\section*{Growth rate and dopant segregation in the two-state exchange model}

\subsection*{Premises and notation}

I follow a dilute dopant through growth by complete monolayers of spacing $a$. The growth rate is $v$, so one monolayer takes the time
\begin{equation}
t=\frac{a}{v}.
\label{eq:time}
\end{equation}
Each cycle begins when a new monolayer lands, which I treat as instantaneous. During the cycle the dopant can exchange between two places: the surface layer and the first buried layer. The first-order rate constant from buried to surface is $k_{\mathrm{up}}$, and that from surface to buried is $k_{\mathrm{down}}$. Both are positive constants unless I set one to zero as a check, and I write $K=k_{\mathrm{up}}+k_{\mathrm{down}}$. When the next monolayer lands, whatever is in the buried layer is frozen there. The dopant supply is off, and nothing desorbs.

Let $n_s(\tau)$ and $n_b(\tau)$ be the fractions of the mobile dopant in the surface and buried layers at time $\tau$ within a cycle, with $n_s+n_b=1$. Then
\begin{equation}
\frac{dn_s}{d\tau}=k_{\mathrm{up}}n_b-k_{\mathrm{down}}n_s
=k_{\mathrm{up}}-K n_s .
\label{eq:rate}
\end{equation}
The surface-retained fraction is $f=n_s(t)$. The same fraction is passed on in every cycle, so the surface content after $m$ cycles is $f^m$ times its initial value. I define the segregation length $D$ by $f^m=e^{-ma/D}$, which gives
\begin{equation}
D=\frac{a}{\ln(1/f)} .
\label{eq:length}
\end{equation}

For numbers I use a model of phosphorus in Si(100) at $700\,^\circ$C and $20$ nm/min. Its layer spacing is an assumed $0.14$ nm. Its rate constants are
\begin{equation}
k_{\mathrm{up}}=\nu e^{-E_{\mathrm{up}}/k_BT},\qquad
k_{\mathrm{down}}=\nu e^{-E_{\mathrm{down}}/k_BT},
\label{eq:arrhenius}
\end{equation}
with an assumed attempt frequency $\nu=10$ ps$^{-1}$ and assumed barriers $E_{\mathrm{up}}=2.3$ eV and $E_{\mathrm{down}}=2.75$ eV. The lengths below are therefore results of this model. It has $k_{\mathrm{up}}=12.3$ s$^{-1}$, $k_{\mathrm{down}}=0.0573$ s$^{-1}$, $t=0.420$ s and $Kt=5.18$.

\subsection*{First attempt: WRONG}

This attempt gives a wrong retained fraction, and I mark its results with a subscript $w$. I started each cycle with the dopant at the surface:
\begin{equation}
n_s(0)=1,\qquad n_b(0)=0 \qquad\mbox{(wrong)}.
\label{eq:wrongstart}
\end{equation}
The solution of (\ref{eq:rate}) with this start is
\begin{equation}
f_w=\frac{k_{\mathrm{up}}+k_{\mathrm{down}}e^{-Kt}}{K}
\qquad\mbox{(wrong)}.
\label{eq:wrongf}
\end{equation}
Its derivative is
\begin{equation}
\frac{df_w}{dt}=-k_{\mathrm{down}}e^{-Kt}<0 .
\label{eq:wrongtrend}
\end{equation}
Faster growth means a shorter $t$, hence a larger $f_w$ and a longer $D_w=a/\ln(1/f_w)$. In the model I obtained $f_w=0.9954$ and $D_w=30.2$ nm. The attempt thus ends with a wrong length and a wrong instruction: grow more slowly to sharpen the trailing edge of the dopant profile.

\subsection*{The symptom}

I set $k_{\mathrm{up}}=0$ in (\ref{eq:wrongf}) and find
\begin{equation}
f_w=e^{-k_{\mathrm{down}}t}>0 .
\label{eq:symptom}
\end{equation}
With upward exchange forbidden, a dopant covered by the new monolayer cannot reach the surface. The retained fraction has to be zero, yet (\ref{eq:symptom}) keeps part of the dopant afloat.

The limit of fast growth shows the same fault. As $t\to0$ there is no time for any exchange, and the dopant has to stay in the layer that has just been covered. Equation (\ref{eq:wrongf}) gives $f_w\to1$ instead, so that $D_w\to\infty$: all of the dopant climbs one layer per cycle without making a single upward exchange.

\subsection*{The faulty line}

The rate equation (\ref{eq:rate}) passes both checks, and (\ref{eq:wrongf}) solves it for the start I chose. The fault is the start itself, line (\ref{eq:wrongstart}).

Just before a monolayer lands, the retained dopant sits in the top layer. The landing does not move it. It changes the name of its layer from surface to first buried layer, and the new surface layer starts empty. The correct start is
\begin{equation}
n_s(0)=0,\qquad n_b(0)=1 .
\label{eq:start}
\end{equation}
Line (\ref{eq:wrongstart}) lifts the dopant by one layer at every landing, before the rate constants have acted.

\subsection*{The mended derivation}

I multiply (\ref{eq:rate}) by $e^{K\tau}$ and collect the terms in $n_s$:
\begin{equation}
\frac{d}{d\tau}\left(n_s e^{K\tau}\right)=k_{\mathrm{up}}e^{K\tau}.
\label{eq:factor}
\end{equation}
Integration from $0$ to $t$ with $n_s(0)=0$ gives
\begin{equation}
n_s(t)e^{Kt}=\frac{k_{\mathrm{up}}}{K}\left(e^{Kt}-1\right),
\label{eq:integrated}
\end{equation}
and therefore
\begin{equation}
f=\frac{k_{\mathrm{up}}}{k_{\mathrm{up}}+k_{\mathrm{down}}}
\left[1-e^{-(k_{\mathrm{up}}+k_{\mathrm{down}})t}\right].
\label{eq:f}
\end{equation}
This vanishes for $k_{\mathrm{up}}=0$ and for $t\to0$, so both symptoms are gone.

The profile left in the film follows from the same bookkeeping. I number the initially doped surface layer $m=0$. In the first cycle it loses the fraction $f$ to the new surface and keeps $1-f$. The next layer receives $f$ and keeps $(1-f)f$, and so on, so layer $m$ keeps
\begin{equation}
c_m=(1-f)f^m .
\label{eq:profile}
\end{equation}
The first $M$ layers together hold $1-f^M$, and the surface carries the remaining $f^M$. The dopant is conserved, and the frozen profile decays with the length $D$ of (\ref{eq:length}).

\subsection*{What the growth rate does}

From (\ref{eq:f}) I get
\begin{equation}
\frac{df}{dt}=k_{\mathrm{up}}e^{-Kt}>0 .
\label{eq:trend}
\end{equation}
Faster growth shortens $t$, lowers $f$ and shortens $D$. This is the opposite of the trend in (\ref{eq:wrongtrend}).

For slow growth, $Kt\to\infty$, the two layers equilibrate within each cycle. Then $f\to k_{\mathrm{up}}/K$, and the length approaches
\begin{equation}
D_0=\frac{a}{\ln(1+k_{\mathrm{down}}/k_{\mathrm{up}})},
\label{eq:plateau}
\end{equation}
which is $30.0$ nm in the model. For fast growth, $Kt\to0$, equation (\ref{eq:f}) becomes $f\simeq k_{\mathrm{up}}a/v$ to leading order, and $D\to0$.

To locate the change between these regimes I write the fraction buried per cycle as
\begin{equation}
1-f=\frac{k_{\mathrm{down}}}{K}+\frac{k_{\mathrm{up}}}{K}e^{-Kt}.
\label{eq:buried}
\end{equation}
The first term is the equilibrium share of the buried layer. The second is the extra amount trapped because the cycle ends before equilibrium. For $k_{\mathrm{up}}>k_{\mathrm{down}}$ the terms are equal at the growth rate
\begin{equation}
v^*=\frac{aK}{\ln(k_{\mathrm{up}}/k_{\mathrm{down}})} .
\label{eq:vstar}
\end{equation}
The model has $v^*=19.3$ nm/min. The set rate lies above it, so kinetic trapping supplies more than half of the dopant buried in each cycle.

The local sensitivity follows from $\ln D=\ln a-\ln[\ln(1/f)]$ and $d\ln t=-d\ln v$ at fixed $a$, $k_{\mathrm{up}}$ and $k_{\mathrm{down}}$:
\begin{equation}
\frac{d\ln D}{d\ln v}
=-\frac{Kt}{\left(e^{Kt}-1\right)\ln(1/f)} .
\label{eq:sensitivity}
\end{equation}
At the set rate this exponent is $-2.85$.

\subsection*{Size of the error}

The two solutions obey the same linear equation and differ by 1 at the start of the cycle. Their difference decays at the rate $K$, which gives
\begin{equation}
f_w-f=e^{-Kt}.
\label{eq:difference}
\end{equation}
In the model this is $0.565\%$ of the mobile dopant. The length magnifies it, because $D$ depends on the small fraction that is buried. The correct buried fraction is $1-f=1.03\%$, whereas the wrong start gives $1-f_w=0.462\%$.

The mended length is
\begin{equation}
D=13.6\ \mathrm{nm},\qquad
D_w=30.2\ \mathrm{nm},\qquad
\frac{D_w}{D}=2.23.
\label{eq:numbers}
\end{equation}
The film thickness over which the surface dopant falls tenfold is $D\ln10$. It is $31.2$ nm, and the wrong start predicts $69.6$ nm.

I repeat the calculation at other growth rates with the same rate constants:

\begin{center}
\begin{tabular}{cccc}
$v$ (nm/min) & $f$ & $D$ (nm) & $D_w$ (nm, wrong)\\
\hline
$10$ & $0.9953$ & $29.8$ & $30.0$\\
$20$ & $0.9897$ & $13.6$ & $30.2$\\
$40$ & $0.9205$ & $1.69$ & $32.5$\\
$80$ & $0.7224$ & $0.431$ & $41.4$
\end{tabular}
\end{center}

The error grows with the growth rate, since $D$ falls while $D_w$ rises.

The plot below shows both lengths against the growth rate, with the rate constants of the model held at their values for $700\,^\circ$C. For slow growth the two curves merge at the plateau $D_0$. By $v^*=19.3$ nm/min the correct length $D$ has clearly left the plateau and falls steeply, while the wrong length $D_w$ stays above it and rises slowly.

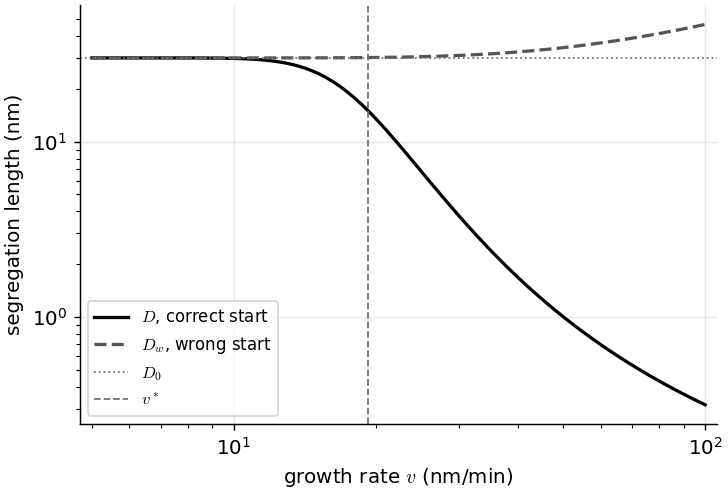

The slip also spoils the choice of a growth rate. For a target length $D_T<D_0$, I set $f=e^{-a/D_T}$ in (\ref{eq:f}) and solve for $v=a/t$:
\begin{equation}
v_T=-\frac{aK}{\ln\left[1-(K/k_{\mathrm{up}})e^{-a/D_T}\right]} .
\label{eq:target}
\end{equation}
A target of $1$ nm requires $50.1$ nm/min in the model. The wrong formula offers no solution for this target: (\ref{eq:wrongf}) gives $f_w>k_{\mathrm{up}}/K$ at every finite $t$, so $D_w$ stays above $D_0$. With the dopant started in the newly buried layer, the instruction is reversed: at fixed temperature and fixed rate constants, faster growth sharpens the trailing edge.